# Reading a fin's width and height from its self-limited Ge diamond

**The problem.** Ge has been grown on an array of Ge fins until growth stopped. I want the width $W$ and exposed height $H$ of the original fin, which homoepitaxy has buried. The data below are made for this exercise and rounded as measurements would be; the errors are independent standard deviations.

| Quantity | Value | Error |
|---|---|---|
| Greatest total width $B$ | 57.4 nm | 0.5 nm |
| Added cross-section per fin $A$ | 1350 nm² | 20 nm² |
| Peak height above the isolation $Z$ | 70.9 nm | 0.5 nm |

The pitch is $P=$ 60 nm, taken as free of error. I infer $W$ and $H$ from $B$ and $A$, and keep $Z$ back as a test.

## Model

The fin runs along [110] on a (001) wafer and has a rectangular section. I put $x$ across the fin from its centre and $z$ upward from the isolation surface. My premises are:

- {111} facets have zero normal growth rate, and the other exposed surfaces advance until they vanish.
- The facets start at the top edges of the fin and at the lines where its sidewalls meet the isolation.
- No Ge nucleates on the isolation, and neighbouring fins do not touch.

The facet normals perpendicular to [110] make an angle $\theta$ with [001], where $\cos\theta=1/\sqrt3$ and hence $\tan\theta=\sqrt2$. The static planes on the right are therefore

$$\sqrt2\,x+z=H+\frac{W}{\sqrt2},\qquad \sqrt2\,x-z=\frac{W}{\sqrt2}.$$

They meet at $z=H/2$, $x=W/2+H/(2\sqrt2)$. The upper plane reaches $x=0$ at the peak. With the mirror image on the left,

$$B=W+\frac{H}{\sqrt2},\qquad Z=H+\frac{W}{\sqrt2}.$$

The added section consists of a top triangle with base $W$ and height $W/\sqrt2$, and two side triangles, each with base $H$ and height $H/(2\sqrt2)$. Thus

$$A=\frac{W^2}{2\sqrt2}+2\,\frac{H^2}{4\sqrt2}=\frac{W^2+H^2}{2\sqrt2}.$$

## Inversion

I substitute $W=B-H/\sqrt2$ into the area:

$$f(H)=\frac32H^2-\sqrt2\,BH+B^2-2\sqrt2\,A=0.$$

Positive $W$ and $H$ require $0<H<\sqrt2B$. At the ends of this interval $f(0)=B^2-2\sqrt2A$ and $f(\sqrt2B)=2B^2-2\sqrt2A$. The data satisfy

$$\sqrt2A<B^2<2\sqrt2A,$$

so $f$ changes sign from negative to positive. Being a quadratic that opens upward, it has one root in the interval, the larger one:

$$H=\frac{\sqrt2B+\sqrt{12\sqrt2A-4B^2}}3,\qquad W=B-\frac H{\sqrt2}.$$

The data give $H=$ 59.9 nm and $W=$ 15.0 nm.

## How the errors carry through

Differentiating the two model equations gives

$$dB=dW+\frac{dH}{\sqrt2},\qquad \sqrt2\,dA=W\,dW+H\,dH.$$

With $D=H-W/\sqrt2$, which equals half the square root in the solution and is positive here, I find

$$dH=\frac{\sqrt2\,dA-W\,dB}{D},\qquad dW=\frac{H\,dB-dA}{D}.$$

To first order, independent errors in $A$ and $B$ then yield

$$\sigma_H^2=\frac{2\sigma_A^2+W^2\sigma_B^2}{D^2},\qquad
\sigma_W^2=\frac{H^2\sigma_B^2+\sigma_A^2}{D^2},$$

$$\operatorname{cov}(W,H)=-\frac{WH\sigma_B^2+\sqrt2\,\sigma_A^2}{D^2}.$$

My estimates are therefore

- $W=$ 15.0 ± 0.7 nm,
- $H=$ 59.9 ± 0.6 nm,

with correlation coefficient −0.75. The negative sign means that an overestimate of one parameter tends to accompany an underestimate of the other.

## Test with the unused height

The fitted fin predicts $Z_{\rm p}=H+W/\sqrt2=$ 70.6 nm. Both parameters come from the same data, so I propagate $dA$ and $dB$ directly:

$$dZ_{\rm p}=\frac{dA/\sqrt2+(H/\sqrt2-W)\,dB}{D}.$$

This gives $\sigma_{Z_{\rm p}}=$ 0.40 nm. The measured height differs from the prediction by 0.34 nm, while the combined standard deviation is 0.64 nm. The difference is smaller than one combined standard deviation, so the third datum is consistent with the model.

Do the three measurements point to the same fin? Each curve shows the pairs of $W$ and $H$ that the model allows for one measured value, with $B=$ 57.4 nm, $A=$ 1350 nm² and $Z=$ 70.9 nm. The curves for $B$ and $A$ cross at the fitted fin, and the line for $Z$, which was not used in the fit, passes only 0.34 nm above that crossing.

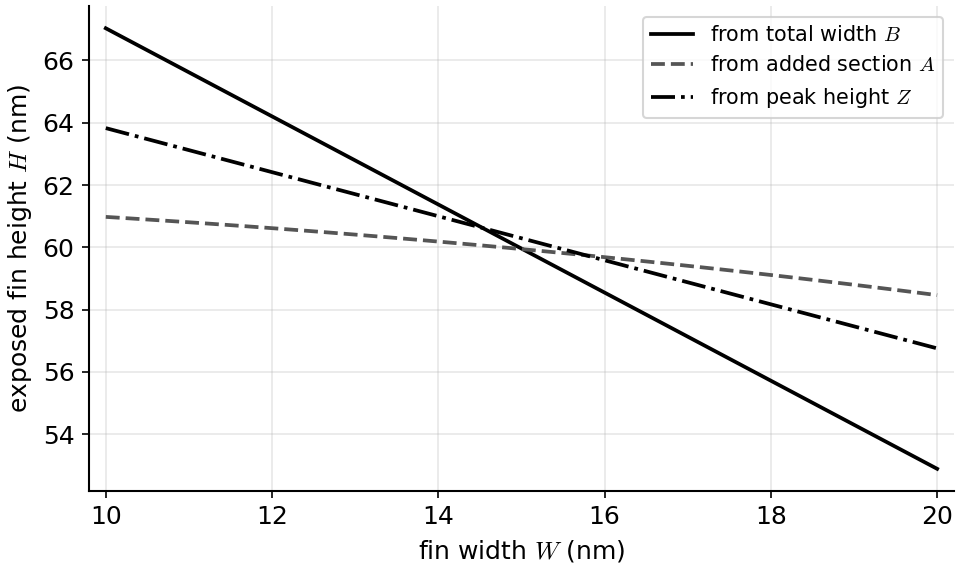

## Do neighbours touch?

Contact requires $P\le W+H/\sqrt2=B$. The gap is $P-B=$ 2.6 nm, with error $\sigma_B=$ 0.5 nm. It is positive by more than three standard deviations, in agreement with the premise of separate diamonds.

Had I rebuilt the error of $B$ from $W$ and $H$ without their covariance, I would have obtained 0.84 nm. Including it restores the measured error:

$$\sigma_W^2+\frac{\sigma_H^2}{2}+\sqrt2\,\operatorname{cov}(W,H)=\sigma_B^2.$$